\section*{Meniscus height over a ribbon die: a one-arc model}

A ribbon is pulled vertically from melt that rises through a slot to the top of a shaping die. The die top stands a height $H$ above the free melt level in the reservoir. The melt bridges a gap of height $h$ between the die top and the line where melt, gas and crystal meet on the ribbon face. This tutorial finds $h$ from a meniscus made of a single circular arc, and then shows that the continuously curved meniscus has the same height.

\subsection*{Premises and conventions}

The ribbon is wide, so the cross-section of the meniscus is the same along the width and one of its two principal curvatures is zero. The melt is treated as static, with uniform density $\rho$ and surface tension $\gamma$. The gas pressure is uniform, and the reservoir surface is flat. The melt wets the die top out to its edges, and the meniscus is pinned there.

Height $z$ is measured upward from the reservoir level. The die top is at $z=H\ge 0$ and the upper end of the meniscus is at $z=H+h$. The distance $x$ is measured inward from a die edge, towards the mid-plane of the ribbon. The slope angle $\varphi$ is the angle between the meniscus and the horizontal, so that a step $ds$ up along the surface gives
\begin{equation}
dx=\cos\varphi\,ds,\qquad dz=\sin\varphi\,ds .
\label{eq:geom}
\end{equation}

Two end conditions apply:
\begin{itemize}
\item At the die edge, $\varphi=\theta$, the contact slope from the horizontal.
\item At the ribbon, $\varphi=\pi/2-\alpha$, where $\alpha$ is the growth angle. The ribbon face is vertical, and the melt surface, followed upward, leans inward from the vertical by $\alpha$.
\end{itemize}
The angles satisfy $0<\theta<\pi/2-\alpha$ and $\alpha>0$.

Hydrostatics puts the melt at height $z$ below the gas pressure by the suction
\begin{equation}
P(z)=\rho g z .
\label{eq:suction}
\end{equation}
The surface is therefore hollow as seen from the gas, and $\varphi$ increases on the way up. The Young--Laplace law for this cross-section is
\begin{equation}
\gamma\,\frac{d\varphi}{ds}=\rho g z .
\label{eq:yl}
\end{equation}
The two material constants enter through the length
\begin{equation}
\lambda=\sqrt{\frac{\gamma}{\rho g}} .
\label{eq:lambda}
\end{equation}

\subsection*{The smallest model: one arc}

Replace the suction along the meniscus by one constant, its value at mid-height:
\begin{equation}
P_1=\rho g\left(H+\frac h2\right).
\label{eq:p1}
\end{equation}
Under constant suction the curvature is constant, so the meniscus is a circular arc of radius
\begin{equation}
R_1=\frac{\gamma}{P_1}=\frac{\lambda^2}{H+h/2}.
\label{eq:r1}
\end{equation}
Along the arc $ds=R_1\,d\varphi$. Its height follows by integrating $dz$ between the two end slopes:
\begin{equation}
h=R_1\int_{\theta}^{\pi/2-\alpha}\sin\varphi\,d\varphi
=R_1(\cos\theta-\sin\alpha).
\label{eq:archeight}
\end{equation}
Inserting $R_1$ and multiplying by $2H+h$ gives the height relation
\begin{equation}
h(h+2H)=\frac{2\gamma}{\rho g}\,(\cos\theta-\sin\alpha).
\label{eq:result}
\end{equation}

The right-hand side is positive because $\theta<\pi/2-\alpha$. As a quadratic in $h$, the relation has roots whose product is negative, so one root is positive:
\begin{equation}
h=\sqrt{H^2+2\lambda^2(\cos\theta-\sin\alpha)}-H .
\label{eq:closed}
\end{equation}

Multiplying Eq.~(\ref{eq:archeight}) by $P_1$ turns it into a horizontal force balance per unit ribbon width:
\begin{equation}
P_1h+\gamma\sin\alpha=\gamma\cos\theta .
\label{eq:force}
\end{equation}
The excess gas pressure and the tension at the upper end push and pull the surface inward. The tension at the die edge pulls it outward.

\subsection*{Numbers for a model ribbon}

Take a model semiconductor ribbon with an assumed melt surface tension of 0.8 N/m, an assumed melt density of 2500 kg/m$^3$ and an assumed growth angle of 10$^\circ$. The die top is 5 mm above the reservoir, the contact slope is 60$^\circ$, and $g$ is 9.81 m/s$^2$. The results below belong to this model.

\begin{enumerate}
\item The length $\lambda$ is 5.71 mm.
\item The difference $\cos\theta-\sin\alpha$ is 0.326.
\item Equation~(\ref{eq:closed}) gives $h$ = 1.804 mm.
\item The mid-height suction $P_1$ is 145 Pa, and the arc radius $R_1$ is 5.53 mm.
\item The product $P_1h$ is 0.261 N/m, and $\gamma(\cos\theta-\sin\alpha)$ is 0.261 N/m, as the force balance requires.
\end{enumerate}

The choice of mid-height matters. If the suction at the die top, $\rho gH$, were used for the whole arc with $H>0$, its height would be
\begin{equation}
h_0=\frac{\lambda^2}{H}(\cos\theta-\sin\alpha).
\label{eq:h0}
\end{equation}
Dividing Eq.~(\ref{eq:result}) by $2H$ shows that $h_0=h+h^2/(2H)$. The die-top estimate is too high by $h^2/(2H)$. Here it gives 2.13 mm, an excess of 0.325 mm.

The height $h$ from the mid-height suction is compared with the die-top estimate $h_0$ in the figure, as the die-top level $H$ varies at fixed $\lambda$ = 5.71 mm, $\theta$ = 60$^\circ$ and $\alpha$ = 10$^\circ$. The two curves draw together as $H$ grows, while towards small $H$ the die-top estimate climbs far above $h$.

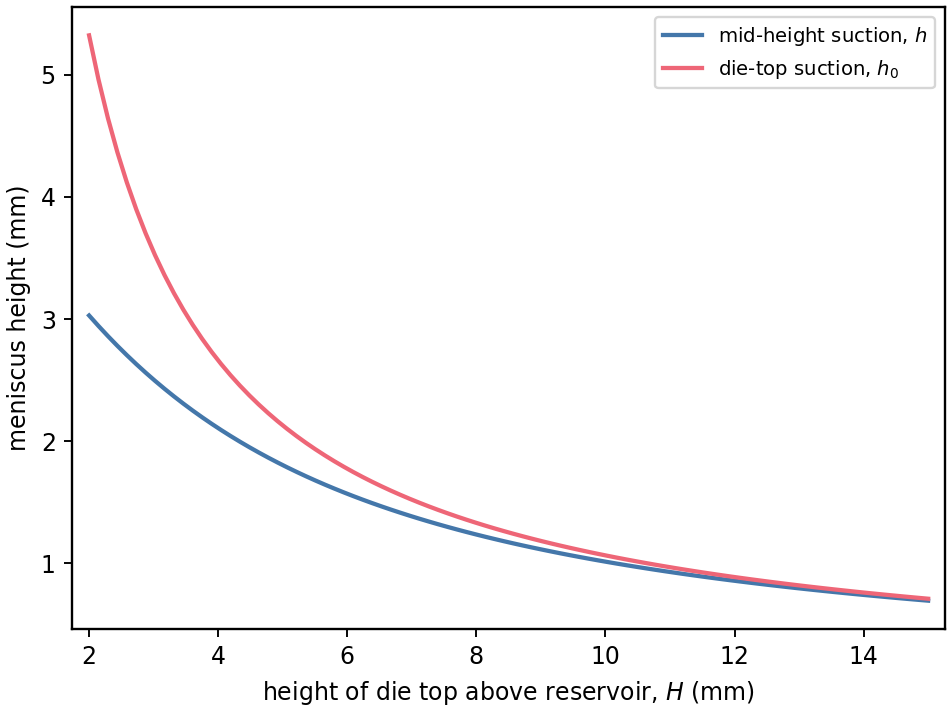

\subsection*{Two arcs give the same height}

Now divide the meniscus at its mid-height and give each half the suction at its own middle. The arc radii are
\begin{equation}
R_A=\frac{\lambda^2}{H+h/4},\qquad
R_B=\frac{\lambda^2}{H+3h/4},
\label{eq:rab}
\end{equation}
where $A$ is the lower arc and $B$ the upper one. The arcs join with a common slope $\varphi_m$. Each has height $h/2$, so
\begin{equation}
\cos\theta-\cos\varphi_m=\frac{h}{2\lambda^2}\left(H+\frac h4\right),
\label{eq:lower}
\end{equation}
\begin{equation}
\cos\varphi_m-\sin\alpha=\frac{h}{2\lambda^2}\left(H+\frac{3h}{4}\right).
\label{eq:upper}
\end{equation}
Adding them removes $\varphi_m$ and returns Eq.~(\ref{eq:result}). The first equation alone gives the slope at the joint:
\begin{equation}
\cos\varphi_m=\cos\theta-\frac{h(4H+h)}{8\lambda^2}.
\label{eq:phim}
\end{equation}
For the model ribbon $\varphi_m$ is 69.56$^\circ$.

The same cancellation occurs for any number $N$ of arcs. Let the dividing levels be $z_0=H<z_1<\dots<z_N=H+h$, and let $\varphi_j$ be the slope at $z_j$. With the suction of each strip taken at its middle,
\begin{equation}
\cos\varphi_{j-1}-\cos\varphi_j
=\frac{1}{\lambda^2}\,\frac{z_j+z_{j-1}}{2}\,(z_j-z_{j-1})
=\frac{z_j^2-z_{j-1}^2}{2\lambda^2}.
\label{eq:strip}
\end{equation}
In the sum over $j$ the intermediate terms cancel on both sides. What remains is $\cos\theta-\sin\alpha=[(H+h)^2-H^2]/(2\lambda^2)$, which is Eq.~(\ref{eq:result}).

\subsection*{Comparison with the continuous meniscus}

For the meniscus under the full suction $\rho gz$, multiply Eq.~(\ref{eq:yl}) by $dz=\sin\varphi\,ds$:
\begin{equation}
\gamma\sin\varphi\,d\varphi=\rho g z\,dz .
\label{eq:first}
\end{equation}
Integration from the die edge up to level $z$ gives
\begin{equation}
\cos\varphi(z)=\cos\theta-\frac{z^2-H^2}{2\lambda^2}.
\label{eq:uz}
\end{equation}
Setting $z=H+h$ and $\cos\varphi=\sin\alpha$ gives Eq.~(\ref{eq:result}) again. The one-arc model and the general statement thus agree in height for every $H$, $\theta$ and $\alpha$ within the premises. The reason is that the suction is linear in $z$, so its mean over the meniscus equals its mid-height value.

The shapes between the end points differ. Write $u=\cos\varphi$, with $u_1$ for one arc, $u_2$ for two arcs and $u_c$ for the continuous meniscus. On a single arc $u_1$ falls linearly with $z$, and subtraction gives
\begin{equation}
u_c-u_1=\frac{(z-H)(H+h-z)}{2\lambda^2}.
\label{eq:gap}
\end{equation}
This is positive between the ends. At mid-height the two-arc slope in Eq.~(\ref{eq:phim}) coincides with Eq.~(\ref{eq:uz}). Hence $u_2$ consists of two chords of the concave curve $u_c$, while $u_1$ is the single chord, and $u_1<u_2\le u_c$ between the ends.

The inward run $X$ is the distance from the die edge to the ribbon face. From Eq.~(\ref{eq:geom}),
\begin{equation}
X=\int_H^{H+h}\cot\varphi\,dz
=\int_H^{H+h}\frac{u}{\sqrt{1-u^2}}\,dz .
\label{eq:run}
\end{equation}
The integrand increases with $u$, so the runs obey $X_1<X_2<X_c$. The arc models have the closed forms
\begin{equation}
X_1=R_1(\cos\alpha-\sin\theta),
\label{eq:x1}
\end{equation}
\begin{equation}
X_2=R_A(\sin\varphi_m-\sin\theta)+R_B(\cos\alpha-\sin\varphi_m).
\label{eq:x2}
\end{equation}

A die top of thickness $D$ with equal menisci on its two sides yields a ribbon of thickness
\begin{equation}
t=D-2X .
\label{eq:t}
\end{equation}
For $D$ = 2 mm the three descriptions compare as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
Meniscus & $h$ (mm) & $X$ (mm) & $t$ (mm)\\
\hline
One arc & 1.804 & 0.6565 & 0.6870\\
Two arcs & 1.804 & 0.6702 & 0.6596\\
Continuous & 1.804 & 0.6749 & 0.6503\\
\hline
\end{tabular}
\end{center}

The shortfall of the two-arc run is 0.253 times that of the one-arc run. The height needs one arc; the ribbon thickness needs the integral in Eq.~(\ref{eq:run}).

\subsection*{Application: a falling reservoir at fixed meniscus height}

Let the thermal conditions hold the meniscus height $h$ fixed while the reservoir level falls, and compare the steady states before and after. The growth angle stays the same, so the contact slope at the pinned edge has to adjust. Solving Eq.~(\ref{eq:result}) for it gives
\begin{equation}
\cos\theta=\sin\alpha+\frac{h(h+2H)}{2\lambda^2}.
\label{eq:theta}
\end{equation}
A larger $H$ raises $\cos\theta$ and makes the meniscus flatter at the die edge.

The effect on thickness follows from the slope at a height $y=z-H$ above the die top:
\begin{equation}
\cos\varphi=\sin\alpha+\frac{(h-y)(2H+h+y)}{2\lambda^2}.
\label{eq:uy}
\end{equation}
At each $y<h$ this increases with $H$. The integrand in Eq.~(\ref{eq:run}) then increases as well, so the inward run grows and the ribbon becomes thinner.

For the model ribbon, let the reservoir fall by 1 mm:
\begin{itemize}
\item The contact slope changes from 60$^\circ$ to 56.3$^\circ$.
\item The continuous run changes from 0.675 mm to 0.743 mm.
\item The ribbon thickness changes from 0.650 mm to 0.514 mm.
\end{itemize}

The fall has a limit. Since $\cos\theta$ cannot exceed 1, a static meniscus of height $h$ requires
\begin{equation}
H\le H_{\max}=\frac{\lambda^2(1-\sin\alpha)}{h}-\frac h2 .
\label{eq:hmax}
\end{equation}
With the height found above, $H_{\max}$ is 14.0 mm. This is a bound from the force balance; the edge must also keep the meniscus pinned at the required slope.

\subsection*{Exercises with solutions}

\paragraph{1. Die top level with the reservoir.} Find $h$ for $H=0$ with the same slopes and melt parameters.

\emph{Solution.} Equation~(\ref{eq:closed}) reduces to
\begin{equation}
h=\lambda\sqrt{2(\cos\theta-\sin\alpha)},
\label{eq:flush}
\end{equation}
which gives 4.61 mm.

\paragraph{2. Contact slope from a height reading.} With the die top 5 mm above the reservoir, a height reading gives $h$ = 1.5 mm. Find $\theta$.

\emph{Solution.} Insert the reading in Eq.~(\ref{eq:theta}). The cosine is 0.438, so $\theta$ is 64.0$^\circ$.

\paragraph{3. Reservoir fall at fixed slopes.} Hold $\theta$ and $\alpha$ fixed, and find how $h$ responds to a small change in $H$. Then find the full change for a fall of 1 mm from the original level.

\emph{Solution.} Differentiating Eq.~(\ref{eq:result}) at constant right-hand side gives
\begin{equation}
\frac{dh}{dH}=-\frac{h}{H+h}.
\label{eq:sens}
\end{equation}
At the original level the derivative is −0.265. For the full fall, Eq.~(\ref{eq:closed}) gives a new height of 1.57 mm, a change of −0.235 mm. The linear estimate, derivative times fall, is −0.265 mm. The two differ because the magnitude of the derivative decreases as $H$ grows and $h$ shrinks.